\section*{Latch-up criterion and holding current with shunt resistors}

\textbf{Lecturer.} Take an $n$-well in a $p$-type substrate, part of a model memory array fed from 1.2~V. A $p^+$ source in the well, the well and the substrate form the emitter, base and collector of a pnp transistor. An $n^+$ source in the substrate, the substrate and the well form the emitter, base and collector of an npn transistor. Each collector is therefore the base of the other transistor. The pnp emitter sits on the local supply node and the npn emitter on ground. A shunt resistor $R_w$ joins the well to the local supply node, and $R_s$ joins the substrate to ground.

\textbf{Student.} Then the loop gain is $\beta_n\beta_p$. If it exceeds one, the array latches. Why do we need more?

\textbf{Lecturer.} Because the shunts take current that the bases would otherwise receive. Here are the premises of a static model.

\begin{enumerate}
\item $I_{Bp}$ and $I_{Cp}$ flow out of the pnp base and collector; $I_{Bn}$ and $I_{Cn}$ flow into the npn base and collector. All four are non-negative.
\item A conducting transistor has a fixed base--emitter voltage of magnitude $V_p$ (pnp) or $V_n$ (npn). Below that voltage it carries no current.
\item A conducting transistor has a collector--emitter voltage of magnitude at least $V_{\rm sat}$, the same for both types. Above $V_{\rm sat}$ it is active, with $I_C=\beta I_B$. At $V_{\rm sat}$ it may have any $0\le I_C\le\beta I_B$. The gains $\beta_n,\beta_p>0$ are constants.
\item The source $V_{DD}$ feeds the local supply node through a resistance $R_x>0$. The structure draws a current $I$ and there is no other load, so the local voltage is $V=V_{DD}-IR_x$.
\item An ion strike or a light pulse drives a photocurrent $I_{\rm ph}\ge 0$ from the well to the substrate. Afterwards $I_{\rm ph}=0$. Apart from $I_{\rm ph}$ and the collector currents, nothing crosses the well--substrate junction.
\end{enumerate}

When both transistors conduct, the shunt currents are fixed:
\begin{equation}
I_{Rw}=\frac{V_p}{R_w},\qquad I_{Rs}=\frac{V_n}{R_s}.
\label{shunts}
\end{equation}
Current conservation at the well and at the substrate then gives
\begin{equation}
I_{Bp}+I_{Rw}=I_{Cn}+I_{\rm ph},\qquad
I_{Cp}+I_{\rm ph}=I_{Bn}+I_{Rs}.
\label{nodes}
\end{equation}

\textbf{Student.} You assume that both conduct. Could one transistor stay on alone after the strike?

\textbf{Lecturer.} No. If the npn conducts, $R_s$ carries $I_{Rs}>0$. With $I_{\rm ph}=0$ this current can come only from the pnp collector, so the pnp conducts too. If the pnp conducts, $R_w$ brings $I_{Rw}>0$ into the well, and it can leave only through the npn collector. After the strike, then, either both are on, which I call latched, or both are off.

\subsection*{The holding current}

\textbf{Student.} For the total current I would add the two emitter currents.

\textbf{Lecturer.} That would count current twice. What enters from the supply node is the pnp emitter current plus the well shunt current:
\begin{equation}
I=I_{Bp}+I_{Cp}+I_{Rw}=I_{Cp}+I_{Cn}+I_{\rm ph}.
\label{total}
\end{equation}
The second form uses the well balance in (\ref{nodes}). It is the total current across the well--substrate junction. Now set $I_{\rm ph}=0$.

\textbf{Student.} Next you will write $I_C=\beta I_B$ for both. But a latched transistor can be saturated, and then that relation fails.

\textbf{Lecturer.} So we use the inequality $I_C\le\beta I_B$, which premise 3 grants in both regimes. With (\ref{nodes}) it reads
\begin{equation}
I_{Bp}+I_{Rw}\le\beta_n I_{Bn},\qquad
I_{Bn}+I_{Rs}\le\beta_p I_{Bp}.
\label{ineq}
\end{equation}
The second relation gives $I_{Bn}\le\beta_pI_{Bp}-I_{Rs}$. Inserting this into the first,
\begin{equation}
I_{Bp}+I_{Rw}\le\beta_n\beta_pI_{Bp}-\beta_nI_{Rs}
\;\Longrightarrow\;
(\beta_n\beta_p-1)\,I_{Bp}\ge I_{Rw}+\beta_nI_{Rs}.
\label{pbase}
\end{equation}
The right-hand side is positive and $I_{Bp}\ge0$, so a latched state requires
\begin{equation}
\beta_n\beta_p>1 .
\label{gain}
\end{equation}
Eliminating $I_{Bp}$ instead gives, in the same way,
\begin{equation}
(\beta_n\beta_p-1)\,I_{Bn}\ge I_{Rs}+\beta_pI_{Rw}.
\label{nbase}
\end{equation}

\textbf{Student.} Those are base currents. What do they say about $I$?

\textbf{Lecturer.} Replace the collector currents in (\ref{total}) by means of (\ref{nodes}), so that $I=I_{Bp}+I_{Bn}+I_{Rw}+I_{Rs}$. Write $D=\beta_n\beta_p-1$, which is positive by (\ref{gain}), and insert both lower bounds:
\begin{equation}
I\ge\frac{I_{Rw}(1+\beta_p+D)+I_{Rs}(1+\beta_n+D)}{D}.
\end{equation}
Since $1+\beta_p+D=\beta_p(\beta_n+1)$ and $1+\beta_n+D=\beta_n(\beta_p+1)$, we have $I\ge I_H$ with
\begin{equation}
I_H=\frac{I_{Rw}\,\beta_p(\beta_n+1)+I_{Rs}\,\beta_n(\beta_p+1)}{\beta_n\beta_p-1}.
\label{IH}
\end{equation}
Equality holds when both relations in (\ref{ineq}) are equalities, that is, when $I_C=\beta I_B$ in both transistors.

\textbf{Student.} Suppose the gains are enormous. Does the holding current vanish?

\textbf{Lecturer.} Let both gains grow without bound in (\ref{IH}). Then $I_H\to I_{Rw}+I_{Rs}$. The base currents at the holding point drop out, but the shunts must still be fed. In the other direction, $I_H$ diverges as $\beta_n\beta_p$ falls to one.

\subsection*{What the supply must provide}

\textbf{Student.} Fine, but (\ref{IH}) is finite whenever $\beta_n\beta_p>1$. My criterion still looks sufficient.

\textbf{Lecturer.} A finite requirement can still exceed what the supply delivers. Follow two paths from the local supply node to ground. One crosses the pnp emitter--base junction and then the npn from collector to emitter. The other crosses the pnp from emitter to collector and then the npn base--emitter junction. Hence
\begin{equation}
V=V_p+V_{CE,n}=V_{EC,p}+V_n .
\label{paths}
\end{equation}
Both collector--emitter voltages are at least $V_{\rm sat}$, so
\begin{equation}
V\ge V_H=\max(V_p,V_n)+V_{\rm sat}.
\label{VH}
\end{equation}
Premise 4 with $V\ge V_H$ and $I\ge I_H$ gives
\begin{equation}
V_{DD}=V+IR_x\ge V_H+I_HR_x .
\label{supply}
\end{equation}
In particular, latch-up cannot persist if $V_{DD}<V_H$, whatever the gains.

\textbf{Student.} You have shown that (\ref{gain}) and (\ref{supply}) are necessary. Perhaps a third condition is hiding.

\textbf{Lecturer.} Then let us construct the latched state from these two alone. Take $V_p\ge V_n$; otherwise exchange the labels $p\leftrightarrow n$ and $w\leftrightarrow s$, which leaves $I_H$ and $V_H$ unchanged. Choose $V=V_H$, so that
\begin{equation}
I=\frac{V_{DD}-V_H}{R_x}\ge I_H .
\label{Ilatch}
\end{equation}
By (\ref{paths}) the npn sits at $V_{\rm sat}$, and the pnp has $V_{EC,p}=V_p-V_n+V_{\rm sat}\ge V_{\rm sat}$. The pnp may therefore have $I_{Cp}=\beta_pI_{Bp}$. Equations (\ref{total}) and (\ref{nodes}) now fix everything:
\begin{equation}
I_{Bp}=\frac{I-I_{Rw}}{\beta_p+1},\quad
I_{Cn}=I_{Bp}+I_{Rw}-I_{\rm ph},\quad
I_{Bn}=\beta_pI_{Bp}+I_{\rm ph}-I_{Rs}.
\label{state}
\end{equation}
After the strike $I_{\rm ph}=0$. The one remaining demand is $I_{Cn}\le\beta_nI_{Bn}$, which is (\ref{pbase}) again. Substituting $I_{Bp}$ from (\ref{state}) turns it into
\begin{equation}
I\ge I_{Rw}+\frac{(\beta_p+1)(I_{Rw}+\beta_nI_{Rs})}{\beta_n\beta_p-1}=I_H ,
\end{equation}
and (\ref{Ilatch}) satisfies it. The demand also makes $I_{Bn}$ positive, because $I_{Cn}$ is positive. So for $R_x>0$ a latched state exists if and only if
\begin{equation}
\beta_n\beta_p>1\quad\hbox{and}\quad V_{DD}\ge V_H+I_HR_x .
\label{criterion}
\end{equation}

\subsection*{What the strike does}

\textbf{Student.} If a latched state exists, why is the array not latched from the start?

\textbf{Lecturer.} With $I_{\rm ph}=0$, all currents zero and $V=V_{DD}$ also satisfy every premise. The off state coexists with the latched one, and the photocurrent can remove it. Suppose $I_{\rm ph}>I_{Rw}$ and the pnp were off. Then $R_w$ would have to supply at least $I_{\rm ph}$ to the well, and its voltage drop would exceed $V_p$, which contradicts the pnp being off. In the same way, $I_{\rm ph}>I_{Rs}$ excludes an npn that is off. A steady photocurrent above both shunt currents thus forces both transistors on.

\textbf{Student.} And when the pulse ends, the large current keeps itself going?

\textbf{Lecturer.} It can do so if (\ref{criterion}) holds. In (\ref{state}) the values of $I$ and $I_{Bp}$ do not depend on $I_{\rm ph}$. As $I_{\rm ph}$ falls to zero, $I_{Cn}$ rises and $I_{Bn}$ falls, and the state remains allowed all the way. If (\ref{criterion}) fails, the off state is the only static state left after the pulse. How a short pulse moves between the two states is a transient question that these static equations do not decide.

\subsection*{The array at 1.2~V}

\textbf{Student.} Put numbers in. I suspect that such a low supply is safe.

\textbf{Lecturer.} Assume for the model $V_p=$ 0.75~V, $V_n=$ 0.70~V and $V_{\rm sat}=$ 0.15~V. Assume also $\beta_n=$ 4, $\beta_p=$ 1.5, $R_w=$ 500~$\Omega$, $R_s=$ 250~$\Omega$ and $R_x=$ 20~$\Omega$. The steps are:
\begin{itemize}
\item The gain product is 6.00, above one.
\item From (\ref{shunts}), $I_{Rw}=$ 1.50~mA and $I_{Rs}=$ 2.80~mA.
\item From (\ref{IH}), $I_H=$ 7.85~mA.
\item From (\ref{VH}), $V_H=$ 0.900~V.
\item The required supply is $V_H+I_HR_x=$ 1.057~V, below 1.2~V.
\end{itemize}
This array can stay latched, with $I=$ 15.0~mA from (\ref{Ilatch}). An assumed photocurrent of 4~mA exceeds both shunt currents and so turns both transistors on. During the pulse (\ref{state}) gives $I_{Cn}=$ 2.90~mA and $I_{Bn}=$ 9.30~mA. Afterwards the values are 6.90~mA and 5.30~mA, with the same $I$.

\textbf{Student.} So I was wrong about the low supply. Can we save the array without touching the gains?

\textbf{Lecturer.} Halve both shunt resistances. By (\ref{shunts}) both shunt currents double, and by (\ref{IH}) so does the holding current, to 15.7~mA. The required supply becomes 1.214~V, above 1.2~V. The gain product is still 6.00, yet no latched state exists. That is your counterexample: $\beta_n\beta_p>1$ is necessary but not sufficient.

Halving both shunt resistances raises the required supply $V_H+I_HR_x$, plotted here against $\beta_n$ for the original shunts ($R_w=$ 500~$\Omega$, $R_s=$ 250~$\Omega$) and the halved ones, with $\beta_p=$ 1.5, $R_x=$ 20~$\Omega$, $V_p=$ 0.75~V, $V_n=$ 0.70~V and $V_{\rm sat}=$ 0.15~V held fixed. The gain product exceeds one throughout the plot, yet a latched state exists only where a curve does not rise above the line $V_{DD}=$ 1.2~V. At the array's $\beta_n=$ 4, the original curve lies below that line and the halved-shunt curve just above it.

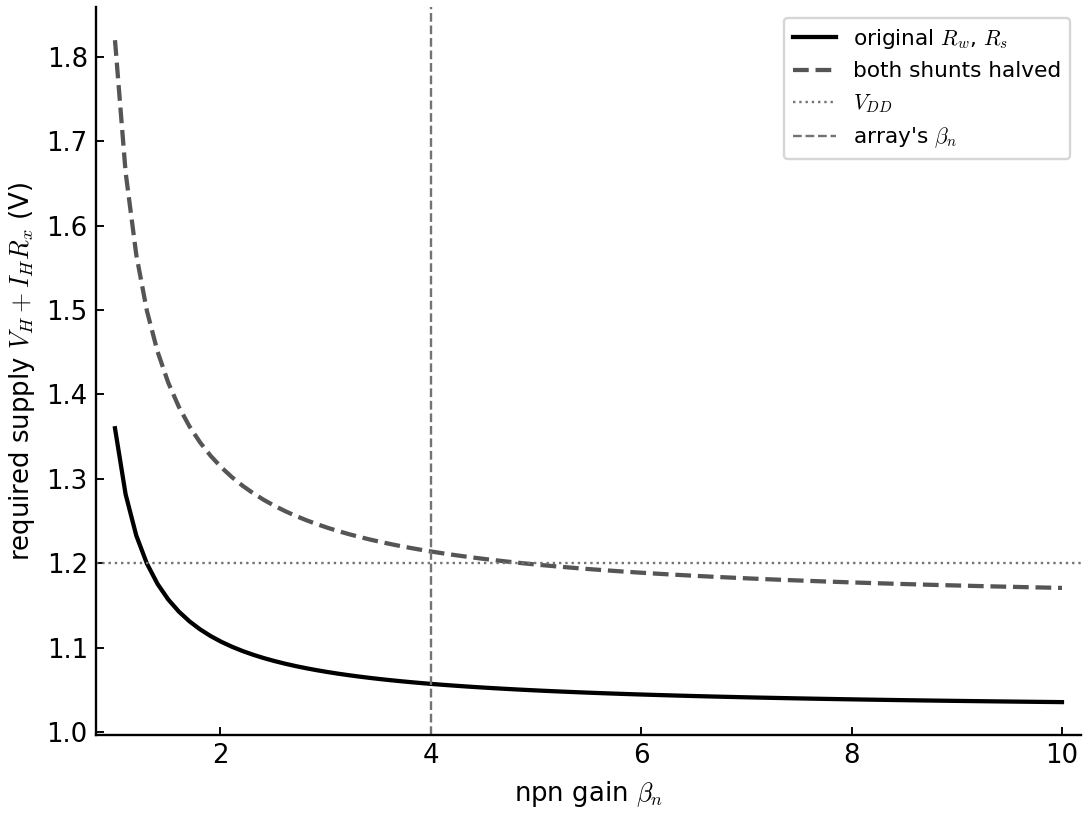

